## Occupancy and displacement parameter: does resolution separate them?

In a model of spinel MgAl₂O₄, let the inversion $x$ be the Al fraction on the tetrahedral site. Assume that the X-ray form factors of Mg and Al share one shape, scaled by the atomic numbers 12 and 13, and that the overall scale and the other sites' contributions are known. The tetrahedral amplitudes are

$$F=kf\,e^{-Bs^2},\qquad k=12+x,\qquad s=\frac{\sin\theta}{\lambda},$$

with $f$ known for each reflection, $B$ the isotropic displacement parameter, $\theta$ the Bragg angle and $\lambda$ the wavelength.

Take independent errors and weights $w=1/\sigma^2(F)$. Since $\partial F/\partial\ln k=F$ and $\partial F/\partial B=-s^2F$, linearised least squares for $(\ln k,B)$ has the normal matrix

$$M=W\begin{pmatrix}1&-\langle s^2\rangle\\-\langle s^2\rangle&\langle s^4\rangle\end{pmatrix},\qquad W=\sum wF^2,\tag{1}$$

where averages carry the weights $wF^2$. Let $N$ reflections have equal relative error $\varepsilon$, so that $W=N/\varepsilon^2$, and fill the sphere $s\le S$ uniformly. Replacing sums by integrals over $3s^2\,ds/S^3$ gives

$$\langle s^2\rangle=\tfrac35S^2,\qquad\langle s^4\rangle=\tfrac37S^4.$$

### A wrong attempt

The following argument is wrong. High-angle data should separate $k$ from $B$, and indeed $|M_{12}|/M_{22}=7/(5S^2)$ falls with increasing resolution. So, for the correlation coefficient $\rho$,

$$\frac{|M_{12}|}{M_{22}}\to0\quad\Longrightarrow\quad\rho\to0.\qquad\text{(wrong)}\tag{2}$$

Treating $M$ as diagonal then gives

$$\sigma(\ln k)=W^{-1/2},\qquad\sigma(B)=\left(W\langle s^4\rangle\right)^{-1/2}.\qquad\text{(wrong)}\tag{3}$$

For assumed values $x=0.2$, $\varepsilon=0.02$ and $N=400$ at $S=1.2$ Å⁻¹, the attempt reports $\sigma(x)=k\,\sigma(\ln k)=0.0122$.

### The symptom

Displace $B$ by $\delta B$, hold it there and refit $k$. The first row of (1) gives

$$\delta\ln k=\langle s^2\rangle\,\delta B.\tag{4}$$

An uncorrelated parameter would stay put. Yet inserting the attempt's own $\sigma(B)$ moves $\ln k$ by 0.917 times its claimed uncertainty, whatever the value of $S$.

### The faulty line

Line (2) fails. Its ratio has the dimension of length squared, so its smallness depends on the unit. The dimensionless comparison is between $|M_{12}|$ and $\sqrt{M_{11}M_{22}}$, and both scale as $WS^2$. Refining $BS^2$ in place of $B$ removes $S$ from $M/W$ altogether.

### The mended derivation

The covariance matrix is the full inverse,

$$M^{-1}=\frac{1}{W\left(\langle s^4\rangle-\langle s^2\rangle^2\right)}\begin{pmatrix}\langle s^4\rangle&\langle s^2\rangle\\\langle s^2\rangle&1\end{pmatrix}.$$

Hence

$$\rho=\frac{(M^{-1})_{12}}{\sqrt{(M^{-1})_{11}(M^{-1})_{22}}}=\frac{\langle s^2\rangle}{\sqrt{\langle s^4\rangle}},$$

and both uncertainties in (3) must be multiplied by $(1-\rho^2)^{-1/2}$. For the uniformly weighted sphere,

$$\rho=\frac{3/5}{\sqrt{3/7}}=0.917,\qquad\frac{1}{\sqrt{1-\rho^2}}=\frac52,$$

independently of $S$. Therefore

$$\sigma(x)=\frac52\,\frac{k\varepsilon}{\sqrt N}.$$

At fixed $\varepsilon$, higher resolution improves $\sigma(x)$ as $S^{-3/2}$ because $N\propto S^3$. Lowering $\rho$ requires a change in the shape of the weight distribution: since $\rho^{-2}=1+\operatorname{var}(s^2)/\langle s^2\rangle^2$, the spread of $s^2$ must grow relative to its mean.

### Size of the error

The model gives the following values. The last column is the first-order bias $\delta x=k\langle s^2\rangle\,\delta B$ from (4) when $B$ is fixed too high by an assumed 0.01 Å².

| $S$ (Å⁻¹) | $N$ | $\rho$ | $\sigma(x)$, wrong | $\sigma(x)$, correct | $\delta x$ |
|---|---|---|---|---|---|
| 0.6 | 50 | 0.917 | 0.0345 | 0.0863 | 0.0264 |
| 1.2 | 400 | 0.917 | 0.0122 | 0.0305 | 0.105 |

At both resolutions the attempt reports two fifths of the true uncertainty of the inversion. Doubling $S$ leaves the correlation unchanged and quadruples the bias caused by a wrongly fixed $B$.

The resolution limit $S$ is varied in the figure at fixed $x=0.2$, $\varepsilon=0.02$ and $\delta B=0.01$ Å², with $N\propto S^3$ as in the table. The correct and the wrong $\sigma(x)$ both fall as $S^{-3/2}$ and run parallel on the logarithmic axes, so no resolution closes the factor $5/2$ between them. The bias from fixing $B$ grows as $S^2$ and, above $S=0.84$ Å⁻¹, exceeds the correct uncertainty obtained by refining both parameters.

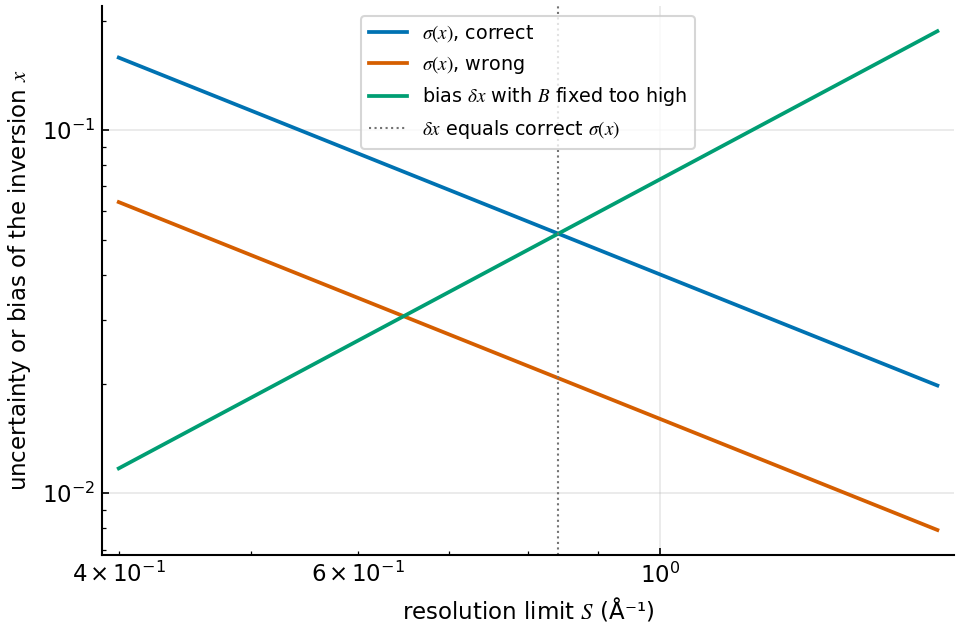

